# Convergence of the Born series at all energies

## Premises and conventions

I consider a spinless nonrelativistic particle of mass $m$ in three dimensions, in a real local potential $V(\mathbf r)$. I write $E=\hbar^2k^2/2m$ with $k\ge0$, $U=(2m/\hbar^2)\,V$ and $d=|\mathbf r-\mathbf r'|$. I assume that two integrals are finite and nonzero:

$$F=\frac1{4\pi}\int|U|\,d^3r,\qquad \rho^2=\frac1{16\pi^2}\iint\frac{|U(\mathbf r)|\,|U(\mathbf r')|}{d^2}\,d^3r\,d^3r'. \tag{1}$$

$F$ is a length, and the pure number $\rho$ is the Rollnik norm in my normalisation.

The outgoing Green function, which obeys $(\nabla^2+k^2)G_k=\delta(\mathbf r-\mathbf r')$, is $G_k=-e^{ikd}/4\pi d$. With $\phi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}$, the Lippmann–Schwinger equation and the amplitude $f$ of the outgoing wave $e^{ikr}/r$ are

$$\psi(\mathbf r)=\phi_{\mathbf k}(\mathbf r)+\int G_k(\mathbf r,\mathbf r')\,U(\mathbf r')\,\psi(\mathbf r')\,d^3r',\qquad f=-\frac1{4\pi}\int\phi_{\mathbf k'}^*\,U\psi\,d^3r, \tag{2}$$

where $|\mathbf k'|=k$. Iteration gives the Born series $f=\sum_{n\ge1}f_n$, with $n$ factors of $U$ in $f_n$. By convergence at all energies I mean convergence for every $k\ge0$, zero included, and all directions.

Brackets and norms refer to $L^2$. I use two theorems on operators. First, an operator with a square-integrable kernel is compact, and its norm is at most the $L^2$ norm of the kernel (the Hilbert–Schmidt bound). Second, the norm of a compact positive operator $A$ is its largest eigenvalue and equals the maximum of $\langle\chi,A\chi\rangle$ over unit vectors; every maximiser is an eigenvector.

## Step 1. A square-integrable form of the equation

A plane wave has no finite norm, so I split the potential as $U=sw^2$, with $w=|U|^{1/2}$ and $s=\operatorname{sgn}U$. Multiplying the first of equations (2) by $w$ and setting $\chi=w\psi$ gives

$$\chi=w\phi_{\mathbf k}+K_k\chi,\qquad K_k(\mathbf r,\mathbf r')=w(\mathbf r)\,G_k(\mathbf r,\mathbf r')\,s(\mathbf r')\,w(\mathbf r').$$

The source now has the finite norm $\|w\phi_{\mathbf k}\|=(4\pi F)^{1/2}$, and the amplitude is $f=-\langle w\phi_{\mathbf k'},s\chi\rangle/4\pi$.

If $\|K_k\|<1$, the series $\chi=\sum_{n\ge0}K_k^n\,w\phi_{\mathbf k}$ is dominated in norm by a geometric series. It therefore converges, and substitution shows that it solves the equation. The solution is unique, because the difference $\xi$ of two solutions obeys $\|\xi\|\le\|K_k\|\,\|\xi\|$ and must vanish. The terms of the amplitude are

$$f_n=-\frac1{4\pi}\langle w\phi_{\mathbf k'},\,sK_k^{\,n-1}w\phi_{\mathbf k}\rangle. \tag{3}$$

At each integration point the factors $w$, $s$ and $w$ recombine into $U$, so these are the Born terms of (2). The Cauchy–Schwarz inequality gives $|f_n|\le F\,\|K_k\|^{n-1}$.

## Step 2. Removing the energy

For real $k$ the factor $e^{ikd}$ is a phase, so $|G_k|=|G_0|$ at every pair of points. Hence

$$|K_k(\mathbf r,\mathbf r')|=M(\mathbf r,\mathbf r')\equiv\frac{w(\mathbf r)\,w(\mathbf r')}{4\pi d}.$$

The triangle inequality for integrals gives $|K_k\chi|\le M|\chi|$ pointwise. Since $\chi$ and $|\chi|$ have the same norm,

$$\|K_k\|\le\|M\|\equiv\lambda\qquad\text{for every }k\ge0. \tag{4}$$

The number $\lambda$ depends on $|U|$ and not on the energy. If $\lambda<1$, summing the geometric tail gives

$$|f_n|\le F\lambda^{n-1},\qquad \Big|f-\sum_{n=1}^Nf_n\Big|\le\frac{F\lambda^N}{1-\lambda}. \tag{5}$$

Thus $\lambda<1$ makes the Born series converge absolutely and uniformly in energy and angle.

## Step 3. The meaning of $\lambda<1$

I compare with the attractive potential $-|V|$. A bound state of energy $-\hbar^2\kappa^2/2m$, $\kappa>0$, is a normalisable solution of $(-\nabla^2+\kappa^2)\eta=|U|\eta$ with $\|w\eta\|$ finite. Inverting the operator on the left gives

$$\eta(\mathbf r)=\int\frac{e^{-\kappa d}}{4\pi d}\,|U(\mathbf r')|\,\eta(\mathbf r')\,d^3r'. \tag{6}$$

I call a nonzero solution of (6) with $\kappa=0$ and finite $\|w\eta\|$ a zero-energy state, whether or not it is normalisable.

Let $M_\kappa$ have the kernel $e^{-\kappa d}M(\mathbf r,\mathbf r')$. Multiplying (6) by $w$ shows that $\chi=w\eta$ obeys $M_\kappa\chi=\chi$, and $\chi\ne0$ because otherwise (6) would give $\eta=0$. Conversely, given such a $\chi$, I define $\eta$ as the convolution of $e^{-\kappa r}/4\pi r$ with $w\chi$. Then $w\eta=\chi$ and (6) holds. For $\kappa>0$ this $\eta$ is normalisable, being the convolution of a square-integrable function with an integrable one. So a state exists at $\kappa$ if and only if $M_\kappa$ has the eigenvalue 1, which is the Birman–Schwinger principle.

I need three properties of $M_\kappa$.

- It is compact, since its squared kernel integrates to at most $\rho^2$. It is positive, since it consists of two factors $w$ around a convolution with the positive Fourier transform $1/(p^2+\kappa^2)$. Hence $\|M_\kappa\|$ is an eigenvalue.
- Its kernel is bounded by that of $M$, so the argument for (4) gives $\|M_\kappa\|\le\lambda$.
- By dominated convergence in the Hilbert–Schmidt bound, $\|M_\kappa\|$ is continuous for $\kappa\ge0$ and tends to zero as $\kappa\to\infty$.

If $\lambda=1$, there is a zero-energy state. If $\lambda>1$, the intermediate value theorem gives a $\kappa>0$ with $\|M_\kappa\|=1$, and hence a bound state. In the other direction, either kind of state implies $1\le\|M_\kappa\|\le\lambda$. Therefore

$$\lambda<1\iff -|V|\text{ has neither a bound state nor a zero-energy state}. \tag{7}$$

## Step 4. Necessity for a potential of one sign

Let $s$ be constant. Then $K_0=-sM$, and at $k=0$ equation (3) becomes

$$f_n=\frac{(-s)^n}{4\pi}\langle w,M^{n-1}w\rangle.$$

The kernel of $M$ is nonnegative, so replacing $\chi$ by $|\chi|$ cannot lower $\langle\chi,M\chi\rangle$. I may therefore choose a normalised eigenfunction $\chi_0\ge0$ for the eigenvalue $\lambda$. It vanishes wherever $w$ does, so $\langle w,\chi_0\rangle>0$. All eigenvalues of $M$ are nonnegative, and keeping one term of the spectral sum gives

$$|f_n|\ge\frac{\langle w,\chi_0\rangle^2}{4\pi}\,\lambda^{n-1}.$$

For $\lambda\ge1$ the terms do not tend to zero, and the series diverges at $k=0$. For a potential of one sign, attractive or repulsive, condition (7) is thus necessary as well as sufficient.

## Step 5. Bounds on $\lambda$ by integrals

**The Rollnik bound.** The squared kernel of $M$ integrates to $\rho^2$, so the Hilbert–Schmidt bound gives $\lambda\le\rho$.

**The first-moment bound.** Into $\langle\chi,M\chi\rangle$ I insert the inequality $2ab\le a^2+b^2$ with $a=|\chi(\mathbf r)|w(\mathbf r')$ and $b=|\chi(\mathbf r')|w(\mathbf r)$. The two resulting integrals are equal by symmetry, so

$$\langle\chi,M\chi\rangle\le\iint\frac{|\chi(\mathbf r)|^2\,|U(\mathbf r')|}{4\pi d}\,d^3r\,d^3r'\le B\|\chi\|^2,\qquad B=\sup_{\mathbf r}\int\frac{|U(\mathbf r')|}{4\pi d}\,d^3r'.$$

Hence $\lambda\le B$.

For a central potential I put $d^2=r^2+r'^2-2rr'z$, with $z$ the cosine of the angle between $\mathbf r$ and $\mathbf r'$, and use

$$\frac12\int_{-1}^1\frac{dz}{d}=\frac1{\max(r,r')},\qquad \int_{-1}^1\frac{dz}{d^2}=\frac1{rr'}\ln\frac{r+r'}{|r-r'|}. \tag{8}$$

The integral in $B$ becomes $\int_0^\infty r'^2|U(r')|\,dr'/\max(r,r')$, whose supremum is approached as $r\to0$. Therefore

$$B=\int_0^\infty r|U|\,dr,\qquad \rho^2=\frac12\int_0^\infty\!\!\int_0^\infty rr'\,|U(r)|\,|U(r')|\ln\frac{r+r'}{|r-r'|}\,dr\,dr'. \tag{9}$$

**The radial problem.** For central $U$, the operator $M$ commutes with rotations. The rotational average of $\chi_0\ge0$ is then a nonzero radial eigenfunction with eigenvalue $\lambda$. By (8), $M$ acts on $r\chi(r)$ through the kernel $w(r)\min(r,r')\,w(r')$, and the Hilbert–Schmidt bound gives

$$\lambda^2\le\rho_0^2\equiv\int_0^\infty\!\!\int_0^\infty|U(r)|\,|U(r')|\,\min(r,r')^2\,dr\,dr'. \tag{10}$$

This kernel is that of $CC^\dagger$, where $(Cv)(r)=w(r)\int_0^rv(t)\,dt$. Hence $\lambda=\|C\|^2$, and with $v=du/dr$,

$$\lambda=\sup_{u(0)=0}\frac{\int_0^\infty|U|\,u^2\,dr}{\int_0^\infty(du/dr)^2\,dr}. \tag{11}$$

## Result

Under premises (1), the Born series converges at all energies, with the remainder bound (5), if $-|V|$ has neither a bound state nor a zero-energy state. Each of the following is sufficient for that:

- $\rho<1$, for a potential of any shape;
- $(2m/\hbar^2)\int_0^\infty r|V|\,dr<1$, for a central potential;
- $\rho_0<1$, for a central potential.

## Numerical illustration: the Yukawa potential

I take $U=U_0e^{-\mu r}/r$ with $\mu>0$, and set $g=|U_0|/\mu$, $x=\mu r$, $y=\mu r'$. Direct integration gives $F=g/\mu$ and $B=g$. In (9) I substitute $\sigma=x+y$ and $t=(x-y)/\sigma$, so that $dx\,dy=\tfrac12\sigma\,d\sigma\,dt$:

$$\rho^2=\frac{g^2}{4}\int_0^\infty\sigma e^{-\sigma}d\sigma\int_{-1}^1\ln\frac1{|t|}\,dt=\frac{g^2}{2}.$$

Both premises (1) hold. For (10) I use Frullani's integral $\int_0^\infty(e^{-ax}-e^{-bx})\,dx/x=\ln(b/a)$, valid for $a,b>0$:

$$\rho_0^2=2g^2\int_0^\infty\frac{e^{-y}}{y}\int_0^yxe^{-x}\,dx\,dy=2g^2\int_0^\infty\frac{e^{-y}-(1+y)e^{-2y}}{y}\,dy=g^2(2\ln2-1).$$

By (11), $\lambda$ is proportional to $g$. I write $\lambda=g/g_c$, and Step 3 identifies $g_c$ as the binding threshold of the attractive potential. To find it I expand $u$ in the functions $u_j=1-e^{-jx}$, $j=1,\dots,J$. The numerator and denominator of (11) give the matrices

$$A_{ij}=\int_0^\infty\frac{e^{-x}}{x}u_iu_j\,dx=\ln\frac{(1+i)(1+j)}{1+i+j},\qquad S_{ij}=\int_0^\infty\frac{du_i}{dx}\frac{du_j}{dx}\,dx=\frac{ij}{i+j}.$$

Let $\Lambda_J$ be the largest root of $\det(A-\Lambda S)=0$. Restricting $u$ cannot raise the supremum, so $1/\Lambda_J\ge g_c$. The derivatives $je^{-jx}$ span a dense subspace of $L^2(0,\infty)$, by Weierstrass's theorem in the variable $e^{-x}$, so these bounds converge to $g_c$. For $J=1,2,4,6$ they are 1.73803, 1.67993, 1.67982 and 1.67981. I use the last as the value of $g_c$.

To attach a scale, I take a screened donor in a model semiconductor with an isotropic parabolic band:

$$V=-\frac{q^2e^{-r/\ell}}{4\pi\varepsilon\varepsilon_0r},$$

where $q$ is the elementary charge. I assume an effective mass $m$ of 0.3 electron masses, a relative permittivity $\varepsilon$ of 12 and a screening length $\ell=1/\mu$ of 1.6 nm; the results belong to this model. Then $g=2\ell/a_B$, where $a_B=4\pi\varepsilon\varepsilon_0\hbar^2/mq^2$ is 2.12 nm. The conditions translate into these limits:

| Condition | $g$ below | $\ell$ below (nm) |
|---|---|---|
| First moment, $B<1$ | 1 | 1.06 |
| Rollnik, $\rho<1$ | 1.41 | 1.50 |
| Radial kernel, $\rho_0<1$ | 1.61 | 1.70 |
| No bound or zero-energy state, $\lambda<1$ | 1.68 | 1.78 |

The potential has one sign, so by Step 4 the series diverges at $k=0$ for $g\ge g_c$.

At the assumed screening length, $B=g$ is 1.51 and $\rho$ is 1.07. Both exceed 1, so these two tests leave the question open. The variational bound $g\Lambda_6$ and the radial bound $\rho_0$ place $\lambda$ between 0.900 and 0.940, which is below 1. The model donor therefore binds no state, and its Born series converges at all energies. The length $F$ is 2.42 nm. With $\rho_0$ in place of $\lambda$, inequality (5) shows that 119 terms bring the remainder below 0.01 times $F$ at every energy and angle.

Step 5 gives the upper bounds $B$, $\rho$ and $\rho_0$, which I plot with $\lambda=g/g_c$ against the screening length of the model donor, holding $m$ at 0.3 electron masses and $\varepsilon$ at 12. Each test guarantees convergence at all energies while its line lies below 1, and the radial bound comes closest to the true limit, reaching 1 at 1.70 nm against 1.78 nm for $\lambda$. At the assumed 1.6 nm it is the only one of the three bounds still below 1.

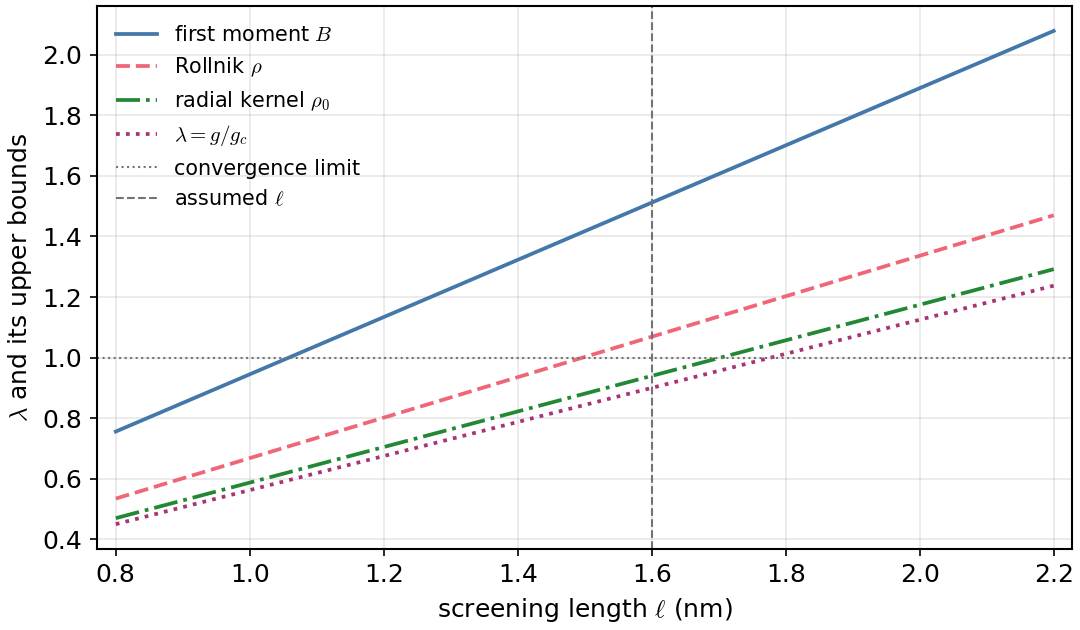

